TRICRITICAL POINT OF THE 2-4-6 LANDAU POTENTIAL: LIMITS, SCALING AND CROSSOVERS

Solution key

PROBLEM

A model ferroelectric memory oxide has one polar axis, with polarisation P and field E along it. Its free energy per unit reference volume, measured from the state P = 0, is

G = (a/2)P² + (b/4)P⁴ + (c/6)P⁶ − EP,  a = a0(T − T0),  a0 > 0, c > 0.  (1)

P is uniform, the pressure p is held fixed, and b and c do not depend on temperature. Pressure tunes b through zero at the tricritical pressure pt.

(a) Find the scaling laws at b = 0 by dimensional analysis, and then their prefactors.
(b) Solve the zero-field problem below T0 for any b.
(c) Derive the small and large regimes with their leading corrections.
(d) Locate the crossovers for b > 0.
(e) Treat b < 0 above T0.
(f) Treat the field as a scaling variable.
(g) Evaluate the results near the tricritical pressure, with the assumed value pt = 0.2 GPa.

Conventions: SI units; t = −a = a0(T0 − T), positive below T0; Ps is the magnitude of P in equilibrium at E = 0; χ = (∂P/∂E) at fixed T, so χ/ε0 is dimensionless; C is the excess heat capacity per unit volume at E = 0 relative to the state P = 0.

(a) DIMENSIONAL ANALYSIS AND THE CASE b = 0

Take energy density u and polarisation π as independent dimensions. Then

[a] = u/π², [b] = u/π⁴, [c] = u/π⁶, [E] = u/π.

At b = 0 and E = 0 the available parameters are t and c. The combination with the dimension of P is (t/c)^(1/4), that of 1/χ is t, and that of G is t^(3/2)/c^(1/2). At b = 0 and a = 0 the combination for P is (E/c)^(1/5). The prefactors follow from the equation of state ∂G/∂P = 0:

E = aP + bP³ + cP⁵.  (2)

Polarisation. With b = E = 0 and P ≠ 0, cP⁴ = t, so

Ps = [a0(T0 − T)/c]^(1/4).  (3)

Susceptibility. Differentiating (2) gives 1/χ = a + 3bP² + 5cP⁴. Above T0, P = 0 and 1/χ = a0(T − T0). Below T0, 1/χ = −t + 5t = 4a0(T0 − T). With χ/ε0 = K/|T − T0|, the Curie constants are K₊ = 1/(ε0a0) and K₋ = 1/(4ε0a0), in the ratio 4.

Critical isotherm. At T = T0, equation (2) reduces to E = cP⁵.

Heat capacity. Inserting (3) in (1) gives G = −t^(3/2)/(3√c). From C = −T ∂²G/∂T²,

C = T a0^(3/2) / {4√[c(T0 − T)]}.  (4)

This diverges as T rises to T0. Above T0 the equilibrium state is P = 0 and C = 0.

(b) ZERO FIELD, ANY b, BELOW T0

For P ≠ 0, equation (2) becomes cP⁴ + bP² − t = 0. The product of its two roots in P² is −t/c < 0, so one root is positive:

Ps² = (s − b)/(2c),  s = √(b² + 4ct).  (5)

Using t = bPs² + cPs⁴ in the second derivative of G,

1/χ = 2bPs² + 4cPs⁴ = 2Ps²s > 0.  (6)

The state P = 0 has curvature −t < 0, so (5) is the stable state for either sign of b.

Since ∂G/∂P = 0 in equilibrium, the excess entropy is S = −∂G/∂T = −a0Ps²/2. From (5), dPs²/dt = 1/s, and dt/dT = −a0, hence

C = T dS/dT = T a0²/(2s).  (7)

The three results depend on b through one dimensionless number, r = b/[2√(ct)]:

Ps = (t/c)^(1/4) [√(1 + r²) − r]^(1/2)
1/χ = 4t √(1 + r²) [√(1 + r²) − r]
C = T a0² / {4√(ct) √(1 + r²)}  (8)

Small |b|, large c and large t all mean r → 0. Large |b|, small c and small t all mean |r| → ∞. The parameter a0 enters r through t = a0(T0 − T), so raising a0 at fixed temperature also lowers |r|.

(c) REGIMES AND LEADING CORRECTIONS

Tricritical regime, |r| ≪ 1. Here √(1 + r²) − r = 1 − r + O(r²), and (8) gives

Ps ≈ (t/c)^(1/4) [1 − b/(4√(ct))]
1/χ ≈ 4t − 2b√(t/c)
C ≈ T a0²/[4√(ct)] × [1 − b²/(8ct)]  (9)

The corrections to Ps and 1/χ are linear in b and change sign with it. The correction to C is quadratic and lowers C for both signs.

Ordinary regime, b > 0 and r ≫ 1. The small quantity is ct/b². Expanding s = b + 2ct/b − 2c²t²/b³ + … in (5) to (7),

Ps ≈ (t/b)^(1/2) [1 − ct/(2b²)]
1/χ ≈ 2t [1 + ct/b²]
C ≈ T a0²/(2b) × [1 − 2ct/b²]  (10)

The ratio of Curie constants is now 2, and C has a finite step at T0 in place of the divergence. The step height T0a0²/(2b) grows as 1/b when b → 0.

First-order side, b < 0 and r ≪ −1. The same expansion with s = |b| + 2ct/|b| + … gives

Ps² ≈ |b|/c + t/|b|
1/χ ≈ 2b²/c + 6t
C ≈ T a0²/(2|b|) × [1 − 2ct/b²]  (11)

Both Ps and 1/χ stay finite as t → 0.

(d) CROSSOVERS FOR b > 0

Dimensional analysis supplies one scale with the dimension of a, namely b²/c. The numerical factor depends on the criterion.

1. Equating the leading laws for Ps, t/b = √(t/c), gives t = b²/c.

2. The local exponent of Ps follows from (5):

d ln Ps/d ln t = (1/4)(1 + b/s).  (12)

It falls from 1/2 at small t to 1/4 at large t. Its midpoint 3/8 requires s = 2b, so t = 3b²/(4c).

3. The local slope of the inverse susceptibility is

d(1/χ)/dt = 4 − 2b/s.  (13)

It rises from 2 to 4, with midpoint 3 again at t = 3b²/(4c).

4. Equating the leading laws for C, 2b = 4√(ct), gives t = b²/(4c).

All four criteria put the crossover at |a| of order b²/c. In temperature the scale is

ΔT× = b²/(a0c).  (14)

At fixed t the same condition reads |b| = √(ct). If b is linear in pressure, the tricritical window in p − pt therefore widens as (T0 − T)^(1/2).

(e) b < 0 ABOVE T0

The states P = 0 and P ≠ 0 coexist when G = 0 and ∂G/∂P = 0 at E = 0:

a/2 + bP²/4 + cP⁴/6 = 0,  a + bP² + cP⁴ = 0.

Subtracting twice the first from the second gives bP²/2 + 2cP⁴/3 = 0, so

P² = 3|b|/(4c),  a = 3b²/(16c).  (15)

The polarisation jump vanishes as |b|^(1/2) and the shift of the transition above T0 as b². In the polar state s = √(b² − 4ac) = |b|/2, so (6) gives 1/χ = 3b²/(4c), which is 4 times the value a of the non-polar state. The latent heat per unit volume at the transition temperature Ttr is

L = Ttr a0P²/2 = 3Ttr a0|b|/(8c).  (16)

The polar solution ceases to exist where s = 0, at a = b²/(4c). The whole coexistence structure thus lies within the scale b²/c.

(f) FIELD SCALING

For b ≠ 0, measure P in units of (|b|/c)^(1/2), a in units of b²/c and E in units of

E× = |b|^(5/2)/c^(3/2).  (17)

Equation (2) then contains no parameters except the scaled a, the scaled E and the sign of b.

At T = T0 with b > 0, put P0 = (E/c)^(1/5) and P1 = (E/b)^(1/3). Linearising (2) about each gives

E ≫ E×: P ≈ P0 [1 − b/(5cP0²)]
E ≪ E×: P ≈ P1 [1 − cP1²/(3b)]  (18)

The two leading laws meet at E = E×.

At b = 0, temperature competes with field. The terms aP and cP⁵ balance at P = P0 when |a| = cP0⁴ = c^(1/5)E^(4/5). The regimes are

|a| ≪ c^(1/5)E^(4/5): P ≈ P0 [1 − a/(5cP0⁴)]
a ≫ c^(1/5)E^(4/5): P ≈ (E/a)[1 − cE⁴/a⁵]
t ≫ c^(1/5)E^(4/5): P ≈ (t/c)^(1/4) + E/(4t)  (19)

The last line holds for the state with P parallel to E.

(g) NUMBERS NEAR 0.2 GPa

All material parameters here are assumed values of the model oxide:

a0 = 10⁶ V m C⁻¹ K⁻¹
c = 10¹¹ V m⁹ C⁻⁵
T0 = 400 K, taken as independent of pressure
pt = 0.2 GPa
b = b′(p − pt), with b′ = 10¹⁰ V m⁵ C⁻³ GPa⁻¹

At p = pt and 10 K below T0:

Ps = 0.100 C/m² by (3)
χ/ε0 = 2820, against 1.13 × 10⁴ at the same distance above T0
C = 9.75 × 10⁴ J m⁻³ K⁻¹ by (4)

The condition |b| = √(ct) at this temperature gives |p − pt| = 0.100 GPa.

At p = 0.25 GPa, b = 5.00 × 10⁸ V m⁵ C⁻³ and the crossover scale (14) is ΔT× = 2.50 K. The step of C at T0 is 4.00 × 10⁵ J m⁻³ K⁻¹. Two temperatures on opposite sides of the crossover give

T0 − T = 0.1 K: Ps = 0.01388 C/m² from (5), 0.01386 C/m² from (10)
T0 − T = 40 K: Ps = 0.1329 C/m² from (5), 0.1326 C/m² from (9)

The local exponent (12) is 0.482 at the first temperature and 0.281 at the second.

The full Ps from (5) is compared with its two leading laws, (t/b)^(1/2) and (t/c)^(1/4), as a function of T0 − T at fixed p = 0.25 GPa. It follows the ordinary law close to T0 and the tricritical law far below T0, and it lies below both around their intersection at ΔT× = 2.50 K.

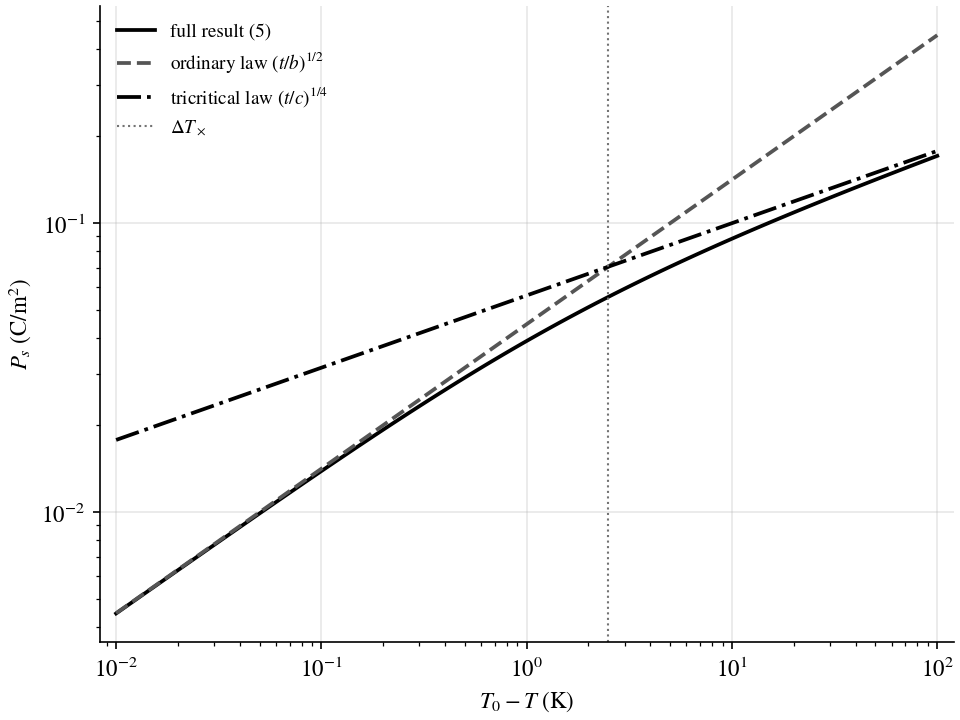

At p = 0.15 GPa, b is negative and the transition is of first order. It lies 0.469 K above T0, with a polarisation jump of 0.0612 C/m² and a latent heat of 7.51 × 10⁵ J/m³. The polar solution ends 0.625 K above T0.

A field of 10⁶ V/m at T = T0 and p = pt induces P = 0.100 C/m², and the temperature scale c^(1/5)E^(4/5)/a0 is 10.0 K. At p = 0.25 GPa the field scale (17) is E× = 1.77 × 10⁵ V/m, which is below the applied field. The first line of (18) then gives P = 0.0900 C/m², and the numerical root of (2) is 0.0910 C/m².

FINAL ANSWER

At b = 0: Ps = [a0(T0 − T)/c]^(1/4), K₊/K₋ = 4, E = cP⁵ at T0, and C = T a0^(3/2)/{4√[c(T0 − T)]} below T0. For b > 0, ordinary second-order behaviour returns for |a| ≪ b²/c; for b < 0, the first-order transition lies at a = 3b²/(16c).